# How the coupling of a capacitive transducer responds to wiring, bias and gap

## The question

An element of a capacitive ultrasonic array is biased so that its plate has moved one fifth of the way across the gap. At this operating point its parasitic capacitance equals its active capacitance. In which direction, and by how much, does the electromechanical coupling change in each of these cases?

1. The parasitic capacitance grows by 10%.
2. The bias rises by 2%.
3. The suspension is 2% stiffer.
4. The initial gap is 2% wider at the same bias.
5. The initial gap is 2% wider, and the bias is reset to the same fraction of the pull-in voltage.
6. The element has 10% more identical cells, with the same bias and parasitic capacitance.

Each change starts from the original element, and parameters that are not named keep their values.

## The model and its coupling

A rigid plate of area $A$ hangs on a linear spring $k$ above a fixed electrode, across a vacuum gap of initial width $g_0$. Identical cells move together, so their areas and stiffnesses add. The field is uniform, there are no losses, and the electrostatic force is the sole load. A voltage source sets the bias $V$, and a constant parasitic capacitance $C_p$ lies in parallel with the gap. Signals are small and quasi-static.

The displacement $x$ is positive toward the fixed electrode. The active capacitance, with the plate clamped at its biased position, is $C=\varepsilon_0A/(g_0-x)$. The force balance is $kx=\varepsilon_0AV^2/[2(g_0-x)^2]$. With $u=x/g_0$ it becomes

$$u(1-u)^2=\lambda,\qquad \lambda\equiv\frac{\varepsilon_0AV^2}{2kg_0^3}. \tag{1}$$

The left side has slope $(1-u)(1-3u)$ and peaks at $u=1/3$ with the value $4/27$. A larger load $\lambda$ has no equilibrium with an open gap, so the pull-in voltage is

$$V_{PI}=\sqrt{\frac{8kg_0^3}{27\varepsilon_0A}}. \tag{2}$$

Now linearize the terminal charge $q=(C+C_p)V$ and the force balance about the bias point. With $n=CV/(g_0-x)$,

$$\delta q=(C+C_p)\,\delta V+n\,\delta x,\qquad \left(k-\frac{n^2}{C}\right)\delta x=n\,\delta V.$$

The field softens the spring by $n^2/C$. By the force balance, this softening as a fraction of $k$ is

$$K_0^2\equiv\frac{n^2}{kC}=\frac{2x}{g_0-x}. \tag{3}$$

The net stiffness $k(1-K_0^2)$ is positive for $u<1/3$, which is the stable range used below.

A clamped plate presents the capacitance $C+C_p$. A free plate adds the motional capacitance

$$C_m=\frac{n^2}{k(1-K_0^2)}=\frac{CK_0^2}{1-K_0^2}.$$

Define the coupling $K^2$ as the share of the small-signal energy $\tfrac12(C+C_p+C_m)\,\delta V^2$ that is stored in the softened spring. That spring holds $\tfrac12C_m\,\delta V^2$, so

$$K^2=\frac{C_m}{C+C_p+C_m}=\frac{CK_0^2}{C+C_p(1-K_0^2)}. \tag{4}$$

Thus $K_0^2$ is the coupling without parasitics. Both $K_0^2$ and $K^2$ tend to 1 at pull-in.

## The starting point

At $u=1/5$, equation (3) gives $K_0^2=1/2$, and hence $C_m=C$. With $C_p=C$ the three capacitances in (4) are equal, and $K^2=1/3$.

For a model element, assume $A$ = 0.1 mm², $g_0$ = 200 nm and $k$ = 1.0 × 10⁶ N/m. Then $V_{PI}$ = 51.7 V, and the bias is 48.1 V, or 93.0% of pull-in. The capacitances are $C=C_p$ = 5.53 pF. These dimensional values belong to the model. The relative changes below follow from $u=1/5$ and $C_p=C$, whatever the dimensions.

## Prediction by reasoning

Since $C$ changes when the plate moves, refer the parasitic to the unbiased capacitance $C_0=\varepsilon_0A/g_0$ by writing $p=C_p/C_0$. Substituting $C=C_0/(1-u)$ in (4) gives

$$K^2=\frac{2u}{(1-u)D},\qquad D=1+p(1-3u). \tag{5}$$

The starting point has $p=5/4$ and $D=3/2$. A change can act through two routes: the load $\lambda$, which sets $u$, and the parasitic ratio $p$. Differentiating (1) and (5) gives their sensitivities:

$$S_\lambda=\frac{\partial\ln K^2}{\partial\ln\lambda}=\frac{1-u}{1-3u}\left[\frac{1}{1-u}+\frac{3pu}{D}\right],$$

$$S_p=\frac{\partial\ln K^2}{\partial\ln p}=-\frac{p(1-3u)}{D}.$$

At the starting point $S_\lambda=7/2$ and $S_p=-1/3$, so the load is the stronger route. Because $\lambda\propto AV^2/(kg_0^3)$ and $p\propto C_pg_0/A$, each change has a net sensitivity $S$ built from these two numbers. To first order, the relative change of $K^2$ is $S$ times the relative change of the parameter.

**1. More parasitic capacitance lowers the coupling.** The plate stays where it is, because $C_p$ is absent from (1). The parasitic makes up one third of the denominator $C+C_p+C_m$, so $S=-1/3$.

**2. More bias raises it.** The plate moves closer and the net spring softens, which increases $C_m$. The load goes as $V^2$, so $S=2S_\lambda=7$.

**3. A stiffer suspension lowers it.** The plate deflects less while $p$ stays fixed, so $S=-S_\lambda=-7/2$.

**4. A wider gap at fixed bias lowers it by both routes.** The load falls as $g_0^{-3}$, and the smaller $C_0$ raises $p$. Hence $S=-3S_\lambda+S_p$, which is -10.8, the largest sensitivity in magnitude of the six.

**5. Resetting the bias removes most of that loss.** By (2), the new bias scales as $g_0^{3/2}$, which restores $\lambda$ and $u$. The rise of $p$ remains, so $S=S_p=-1/3$.

**6. More cells raise the coupling.** Area and stiffness grow together, leaving $\lambda$ unchanged. The same parasitic is shared by a larger active capacitance, so $S=-S_p=1/3$.

## Check by calculation

For each case, recompute $\lambda$ and $p$, solve (1) for the root below $1/3$, and insert it in (5).

| Case | Predicted change of $K^2$ (%) | New $u$ | New $K^2$ | Calculated change (%) |
|---|---|---|---|---|
| 1. Parasitic | -3.33 | 0.200 | 0.323 | -3.23 |
| 2. Bias | +14.0 | 0.217 | 0.387 | +16.2 |
| 3. Stiffness | -7.00 | 0.192 | 0.312 | -6.47 |
| 4. Gap, fixed bias | -21.7 | 0.179 | 0.274 | -17.8 |
| 5. Gap, bias reset | -0.67 | 0.200 | 0.331 | -0.66 |
| 6. More cells | +3.33 | 0.200 | 0.344 | +3.13 |

All six signs agree with the reasoning. In cases 1, 5 and 6, where $u$ is unchanged, the predictions miss by at most 0.21 percentage points.

The gain in case 2 exceeds its prediction, while the losses in cases 3 and 4 fall short of theirs. Two effects contribute. Relative changes compound as a power law even at constant $S$. In addition, $S_\lambda$ grows with $u$ and diverges at pull-in, so a step toward pull-in meets a rising sensitivity and a step away meets a falling one.

## Two further changes

**What if the gap is narrower?** At fixed bias, a gap 2% narrower raises $K^2$ by 28.2%, more than the loss from the equal widening. The load reaches $4/27$ when the gap has shrunk by the factor $(V/V_{PI})^{2/3}$, evaluated at the starting point. A reduction of 4.76%, or 9.5 nm in the model element, therefore brings the plate to pull-in.

How far does the first-order prediction hold as the gap changes? The plot shows $K^2$ against the relative change of $g_0$, starting from $u=1/5$ and $C_p=C$, with $A$, $k$ and $C_p$ held fixed. At fixed bias the full result follows the first-order line only for small changes and climbs steeply toward 1 as the reduction nears the 4.76% that causes pull-in, whereas resetting the bias to the same fraction of $V_{PI}$ keeps the coupling close to $1/3$ throughout.

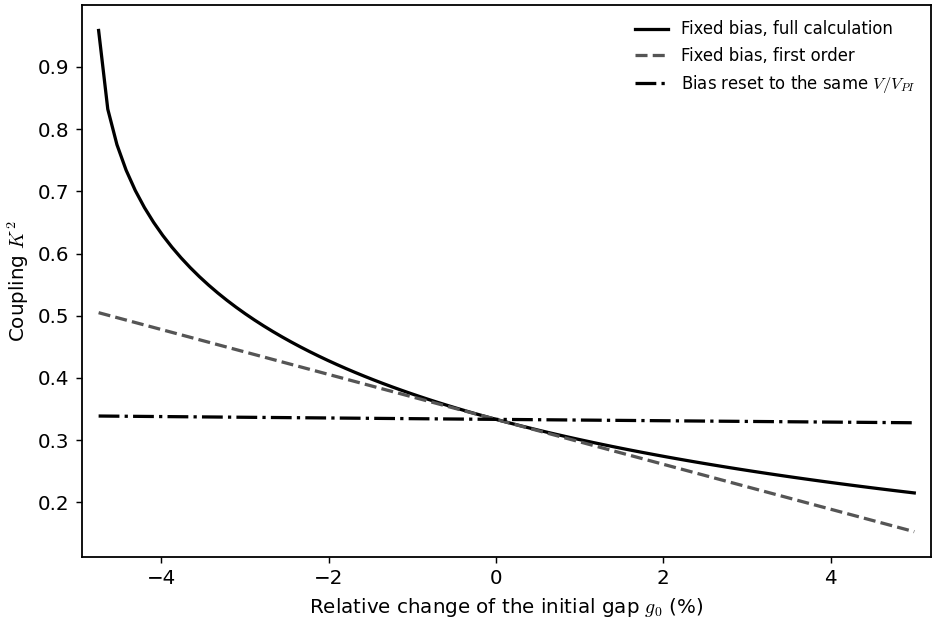

**Can bias make up for the parasitic?** Removing $C_p$ would give $K^2=1/2$ at the original bias, with the same gap margin and $S_\lambda=5/2$. To reach that coupling with $C_p$ in place, set $K^2=1/2$ and $p=5/4$ in (5):

$$15u^2-40u+9=0.$$

The stable root is $u$ = 0.248. By (1), it requires 4.68% more bias, which puts the element at 97.3% of pull-in. The coupling is recovered, but $S_\lambda$ rises to 5.98, and the gap reduction that causes pull-in shrinks from 4.76% to 1.81%.